\section*{Question: where does the factor in the ploughing friction of a spherical abrasive come from?}

A silica particle of radius $R$ is dragged across a soft polymer dielectric during chemical-mechanical polishing and leaves a groove of half-width $a$. I want the ploughing part of its friction coefficient, with the same flow pressure $p$ resisting indentation from above and pushing from the front.

My attempt was to let $p$ act on the whole contact circle for the load, $N=\pi a^2p$, and on the submerged frontal segment for the drag. For a shallow groove that gives $2a/(3\pi R)$. The formula I was told to derive is
\begin{equation*}
\mu=\frac{4a}{3\pi R}.
\end{equation*}
Which factor follows from the mechanics? And since my groove has $a/R=0.4$, how much does the word ``shallow'' cost me?

\section*{Answer}

The factor $4/(3\pi)$ follows. During sliding, only the leading half of the submerged cap touches the polymer, so the load is carried by a half disc of area $\pi a^2/2$. Your frontal area is right; your load area is twice too large. The derivation below first finds the friction coefficient for any $a<R$, then takes the shallow limit with bounds on its error.

\subsection*{1. Premises}

\begin{enumerate}
\item The particle is a rigid sphere. It moves at constant velocity $U$ in the $+x$ direction, at constant depth, over a half-space whose undisturbed surface is the plane $z=0$. The $z$ axis points out of the material.
\item The material is rigid and perfectly plastic. It does not spring back after the sphere has passed.
\item The contact ends at the level of the undisturbed surface. Material displaced into ridges or ahead of the particle exerts no force on it.
\item The material presses on the sphere with a uniform pressure $p$, normal to the sphere's surface, wherever the two touch.
\item The ploughing part of friction is the friction coefficient that results when the tangential traction at the interface is zero.
\end{enumerate}

The velocity is constant, so the forces on the sphere balance. The external load therefore equals the upward force $N$ from the material, and the external driving force equals the backward force $F$. The quantity sought is
\begin{equation}
\mu_{\mathrm p}=\frac{F}{N}.
\label{eq:definition}
\end{equation}

\subsection*{2. The submerged cap}

Use coordinates that move with the sphere, with the origin in the undisturbed plane directly below the centre. If the sphere cuts this plane in a circle of radius $a$, its centre lies at height
\begin{equation}
h=\sqrt{R^2-a^2}.
\end{equation}
The lower surface of the sphere is then
\begin{equation}
z_s(x,y)=h-\sqrt{R^2-x^2-y^2}.
\label{eq:surface}
\end{equation}
It lies below $z=0$ where $x^2+y^2<a^2$. The greatest lateral extent of this disc is reached at $x=0$, where $-a<y<a$. The radius $a$ of the circle is therefore also the half-width of the groove. The greatest depth is
\begin{equation}
d=R-\sqrt{R^2-a^2}.
\label{eq:depth}
\end{equation}

\subsection*{3. Why only the leading half touches}

Consider a fixed place on the material, with the sphere passing over it. Its coordinate $x$ relative to the sphere decreases at the rate $U$. The height of the sphere's surface above or below that place changes at the rate
\begin{equation}
\frac{dz_s}{dt}=-U\,\frac{\partial z_s}{\partial x}
=-\frac{Ux}{\sqrt{R^2-x^2-y^2}}.
\label{eq:descent}
\end{equation}

For $x>0$ this rate is negative. The sphere's surface moves down into space that the material occupies, so it must displace material and is in contact with it.

For $x<0$ the rate is positive. The sphere's surface moves up, and by premise 2 the material does not follow. The groove keeps the lowest profile that the sphere reached at each $y$, namely the one at $x=0$:
\begin{equation}
z_g(y)=h-\sqrt{R^2-y^2}.
\end{equation}
The gap behind the midplane is
\begin{equation}
z_s(x,y)-z_g(y)=\sqrt{R^2-y^2}-\sqrt{R^2-x^2-y^2}>0
\qquad (x<0).
\end{equation}
The contact region, projected onto the horizontal plane, is therefore the half disc
\begin{equation}
D:\qquad x>0,\quad x^2+y^2<a^2.
\label{eq:halfdisc}
\end{equation}

\subsection*{4. Turning pressure into two forces}

The outward unit normal of the sphere on its lower surface is
\begin{equation}
\mathbf n=\frac{\left(\partial_x z_s,\ \partial_y z_s,\ -1\right)}
{\sqrt{1+(\partial_x z_s)^2+(\partial_y z_s)^2}}.
\end{equation}
A surface element above the horizontal area $dx\,dy$ has the area
\begin{equation}
dA=\sqrt{1+(\partial_x z_s)^2+(\partial_y z_s)^2}\;dx\,dy.
\end{equation}
The material pushes against the outward normal. The square roots cancel in the product, and the force on the sphere from this element is
\begin{equation}
-p\,\mathbf n\,dA=p\left(-\partial_x z_s,\ -\partial_y z_s,\ 1\right)dx\,dy.
\label{eq:element}
\end{equation}

The lateral component vanishes after integration, because $\partial_y z_s$ is odd in $y$ and $D$ is symmetric in $y$. The vertical component gives the load,
\begin{equation}
N=p\iint_D dx\,dy=\frac{\pi a^2}{2}\,p.
\label{eq:load}
\end{equation}
The component along $x$ is negative, so it opposes the motion. Its magnitude is
\begin{equation}
F=p\iint_D \frac{\partial z_s}{\partial x}\,dx\,dy.
\label{eq:drag}
\end{equation}

\subsection*{5. The frontal area}

Integrate \eqref{eq:drag} over $x$ first. At a given $y$, the contact runs from $x=0$ to the rim at $x=\sqrt{a^2-y^2}$. At the rim $z_s=0$, so
\begin{align}
F&=p\int_{-a}^{a}\left[0-z_s(0,y)\right]dy \nonumber\\
&=p\int_{-a}^{a}\left[\sqrt{R^2-y^2}-\sqrt{R^2-a^2}\right]dy.
\label{eq:segmentintegral}
\end{align}
The integrand is the local depth of the groove. The integral is thus the groove's cross-sectional area $A_v$, which is also the frontal projection of the contact, and $F=pA_v$.

An antiderivative of the first square root is
\begin{equation}
\int\sqrt{R^2-y^2}\,dy=\frac12\left[y\sqrt{R^2-y^2}+R^2\arcsin\frac yR\right].
\end{equation}
Between $-a$ and $a$ it contributes $a\sqrt{R^2-a^2}+R^2\arcsin(a/R)$. The constant second term subtracts $2a\sqrt{R^2-a^2}$. Hence
\begin{equation}
A_v=R^2\arcsin\frac aR-a\sqrt{R^2-a^2}.
\label{eq:segment}
\end{equation}

The same force follows from work. When the sphere advances by a distance $\ell$, it sweeps out a groove of volume $A_v\ell$. Displacing this volume against the pressure $p$ takes the work $pA_v\ell$. The driving force supplies $F\ell$, so again $F=pA_v$.

\subsection*{6. Friction coefficient at any depth up to the equator}

Write $s=a/R$. Dividing $pA_v$ by the load \eqref{eq:load} cancels the pressure and gives
\begin{equation}
\mu_{\mathrm p}=\frac{2}{\pi s^2}\left[\arcsin s-s\sqrt{1-s^2}\right],
\qquad 0<s<1.
\label{eq:closed}
\end{equation}
As $s\to1$ the bracket tends to $\pi/2$ and $\mu_{\mathrm p}\to1$. This agrees with the geometry: a sphere submerged to its equator presents equal half discs of area $\pi R^2/2$ to the front and downwards.

\subsection*{7. The shallow limit, with bounds}

Rationalise the local depth in \eqref{eq:segmentintegral}:
\begin{equation}
\sqrt{R^2-y^2}-\sqrt{R^2-a^2}
=\frac{a^2-y^2}{\sqrt{R^2-y^2}+\sqrt{R^2-a^2}}.
\label{eq:rational}
\end{equation}
For $|y|<a$, each square root in the denominator is at least $\sqrt{R^2-a^2}$ and at most $R$. The denominator therefore lies between $2\sqrt{R^2-a^2}$ and $2R$. With
\begin{equation}
\int_{-a}^{a}(a^2-y^2)\,dy=2a^3-\frac{2a^3}{3}=\frac{4a^3}{3},
\end{equation}
the frontal area is bounded by
\begin{equation}
\frac{2a^3}{3R}<A_v<\frac{2a^3}{3\sqrt{R^2-a^2}}.
\label{eq:areabounds}
\end{equation}
Division by the half-disc area $\pi a^2/2$ gives
\begin{equation}
\frac{4a}{3\pi R}<\mu_{\mathrm p}<\frac{4a}{3\pi R}\,\frac{1}{\sqrt{1-a^2/R^2}}.
\label{eq:mubounds}
\end{equation}
The last factor tends to 1 as $a/R\to0$. The two bounds then close on each other, and the leading-order result is
\begin{equation}
\boxed{\mu_0=\frac{4a}{3\pi R}}\qquad (a\ll R).
\label{eq:result}
\end{equation}

The first correction also follows from the closed form. Let $g(s)=\arcsin s-s\sqrt{1-s^2}$. Differentiation gives
\begin{align}
g'(s)&=\frac{1}{\sqrt{1-s^2}}-\sqrt{1-s^2}+\frac{s^2}{\sqrt{1-s^2}}
\nonumber\\
&=\frac{2s^2}{\sqrt{1-s^2}}=2s^2+s^4+\cdots .
\end{align}
Since $g(0)=0$, integration yields $g(s)=2s^3/3+s^5/5+\cdots$. Inserting this in \eqref{eq:closed} gives
\begin{equation}
\mu_{\mathrm p}=\frac{4s}{3\pi}\left(1+\frac{3s^2}{10}+\cdots\right).
\label{eq:correction}
\end{equation}
The shallow formula thus errs on the low side, with a relative error that starts at second order in $a/R$.

\subsection*{8. What goes wrong with the full circle}

Suppose the pressure $p$ did act on the whole submerged cap. The load would then be $\pi a^2p$, as in your attempt. But the rear half would also push the sphere forwards. The horizontal force would be the integral of
\begin{equation}
\frac{\partial z_s}{\partial x}=\frac{x}{\sqrt{R^2-x^2-y^2}}
\end{equation}
over the full disc. This function is odd in $x$, so the integral is zero, and so is the ploughing friction.

Your value $2a/(3\pi R)$ combines a load from both halves with a drag from the front half alone. Under a uniform normal pressure these two choices contradict each other. With the half disc \eqref{eq:halfdisc} used for both forces, the factor is $4/(3\pi)$.

\subsection*{9. Where the equal pressures enter}

Define the mean normal flow pressure as $p_n=N/(\pi a^2/2)$ and the mean frontal flow pressure as $p_f=F/A_v$. For the same contact geometry, definition \eqref{eq:definition} becomes
\begin{equation}
\mu_{\mathrm p}=\frac{p_f}{p_n}\,\frac{2A_v}{\pi a^2}.
\end{equation}
Premise 4 makes both means equal to $p$, so the first factor is 1. If the two pressures differ, the shallow result is multiplied by $p_f/p_n$.

\subsection*{10. The same result in terms of load}

The groove width is set by the load. Solving \eqref{eq:load} for $a$ gives
\begin{equation}
a=\sqrt{\frac{2N}{\pi p}},
\end{equation}
and the shallow result becomes
\begin{equation}
\mu_0=\frac{4}{3\pi R}\sqrt{\frac{2N}{\pi p}}.
\label{eq:loadform}
\end{equation}
At fixed $R$ and $p$, the ploughing coefficient grows as the square root of the load per particle. At fixed $N$ and $p$, it falls as $1/R$. The drag $F=\mu_0N$ grows as $N^{3/2}$ at fixed $R$ and $p$.

\subsection*{11. Your case: silica on a soft polymer dielectric}

Take a silica sphere of radius $R=50$ nm, treated as rigid, and $a/R=0.4$. The groove half-width is $a=20$ nm, and \eqref{eq:depth} gives a depth of 4.17 nm. The shallow formula gives
\begin{equation}
\mu_0=\frac{4\times 0.4}{3\pi}=0.170.
\end{equation}
The closed form \eqref{eq:closed} gives
\begin{equation}
\mu_{\mathrm p}=0.179.
\end{equation}
This lies between the bounds 0.170 and 0.185 from \eqref{eq:mubounds}. The closed form exceeds the shallow value by 5.3\,\%, and that is the price of the word ``shallow'' at this groove width.

The two curves nearly coincide for narrow grooves, then separate as the closed form bends upwards away from the straight line of the shallow formula. They show $\mu_{\mathrm p}$ and $\mu_0$ against $a/R$, the only parameter on which either depends, and the vertical line marks your groove at $a/R=0.4$.

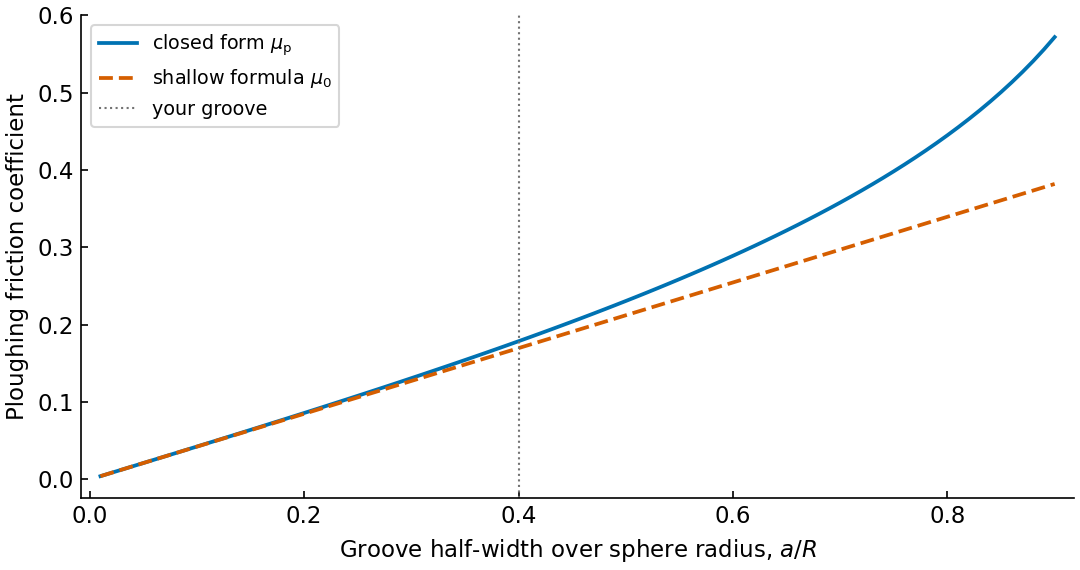

To put forces to these ratios, let the model polymer have an assumed flow pressure $p=300$ MPa. Equation \eqref{eq:load} then gives a load per particle of
\begin{equation}
N=188\ \mathrm{nN}.
\end{equation}
The ploughing force is $\mu_0N=32$ nN in the shallow approximation and $\mu_{\mathrm p}N=33.7$ nN from the closed form. Both forces scale with the assumed $p$, while the two friction coefficients at the given $a/R$ do not depend on it.